# Nitrogen-implanted GaAs: film force and wafer curvature

## Problem

A flat, stress-free GaAs wafer of thickness $h$ = 0.5 mm and diameter $D$ = 75 mm receives a uniform nitrogen fluence $\Phi$ = 10¹⁶ cm⁻² on one face. Model the wafer with these assumed parameters:

- relaxation volume per implanted ion, including its damage: $\Delta V$ = 0.02 nm³
- mean depth of the relaxation volume: $\bar x$ = 150 nm
- Young's modulus $E$ = 85 GPa and Poisson's ratio $\nu$ = 0.3, equal in layer and wafer

Find the force per width in the implanted layer while the wafer is held flat at its original lateral size. Then find the curvature and bow after release.

**Premises.** The response is linear, elastic and isotropic, with small strains and deflections. Erosion and plastic flow are excluded. The relaxation volume $\Delta V$ is the volume change per ion in a stress-free body, and it expands equally in all three directions.

**Signs.** Tensile stress is positive. Curvature is positive when the implanted face is convex. Depth $x$ runs from the implanted face.

## Solution

### 1. Force in the flat wafer

Let $n(x)$ be the depth density of ions weighted by where their relaxation volume sits, with $\int_0^h n\,dx=\Phi$. The free volumetric strain is $n\,\Delta V$, so the free linear strain is

$$e(x)=\frac{n(x)\,\Delta V}{3}.$$

The faces carry no normal stress. For equal in-plane stresses, Hooke's law gives an elastic strain $(1-\nu)\sigma/E$. Holding the wafer makes the total in-plane strain zero, so the elastic strain is $-e$. Hence

$$\sigma=-\frac{E}{1-\nu}\,e,\qquad
F=\int_0^h\sigma\,dx=-\frac{E}{1-\nu}\,\frac{\Phi\,\Delta V}{3}.$$

With $\Phi$ = 100 nm⁻², the product $\Phi\,\Delta V$ is 2 nm. The biaxial modulus $E/(1-\nu)$ is 121 GPa. Since 1 GPa·nm = 1 N/m,

$F$ = −(121 GPa)(2 nm)/3 = **−81.0 N/m**.

The negative sign means compression.

### 2. Curvature after release

Away from the rim, the released wafer has in-plane strain $\varepsilon_0+\kappa(h/2-x)$, where $\varepsilon_0$ is the midplane strain. The stress is

$$\sigma=\frac{E}{1-\nu}\left[\varepsilon_0+\kappa\left(\frac h2-x\right)-e(x)\right].$$

No external force or moment acts, so $\int_0^h\sigma\,dx=0$ and $\int_0^h\sigma(h/2-x)\,dx=0$. The common modulus cancels from both conditions:

$$\varepsilon_0h=\frac{\Phi\,\Delta V}{3},\qquad
\frac{\kappa h^3}{12}=\frac{\Phi\,\Delta V}{3}\left(\frac h2-\bar x\right).$$

The second condition gives

$$\kappa=\frac{2\Phi\,\Delta V}{h^2}\left(1-\frac{2\bar x}{h}\right)
\;\longrightarrow\;\frac{2\Phi\,\Delta V}{h^2}
\quad\text{for }\frac{\bar x}{h}\to0.$$

Here $2\bar x/h$ = 6.00 × 10⁻⁴, which is below one thousandth, so the shallow-layer form is used:

$\kappa$ = 2(2 nm)/(0.5 mm)² = **0.0160 m⁻¹**.

The radius of curvature is $1/\kappa$ = 62.5 m. Because $\Delta V>0$, the implanted face is convex. Doubling $E$ at fixed $\nu$ doubles $F$ but leaves $\kappa$ unchanged.

### 3. Bow

Take the curvature as uniform up to the rim. For small slopes, the height difference between centre and rim is

$$w=\int_0^{D/2}\kappa r\,dr=\frac{\kappa D^2}{8}.$$

$w$ = (0.0160 m⁻¹)(75 mm)²/8 = **0.0112 mm**.

This is less than one tenth of the wafer thickness, in keeping with the small-deflection premise.

The bow formula $w=\kappa D^2/8$, with the shallow-layer curvature, is plotted against wafer thickness for fixed $D$ = 75 mm, $\Phi$ = 10¹⁶ cm⁻² and $\Delta V$ = 0.02 nm³. The bow falls as $1/h^2$ and crosses the line $h/10$ at $h$ = 0.304 mm; in thinner wafers the calculated bow exceeds one tenth of the thickness.

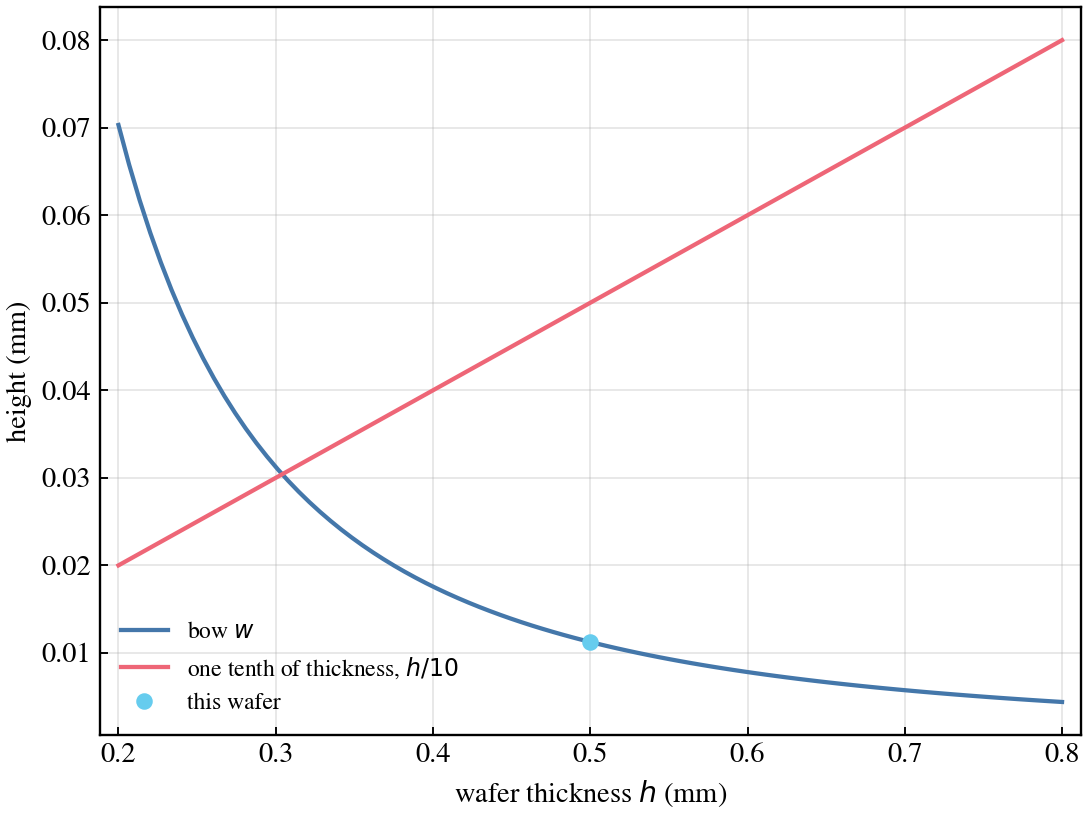

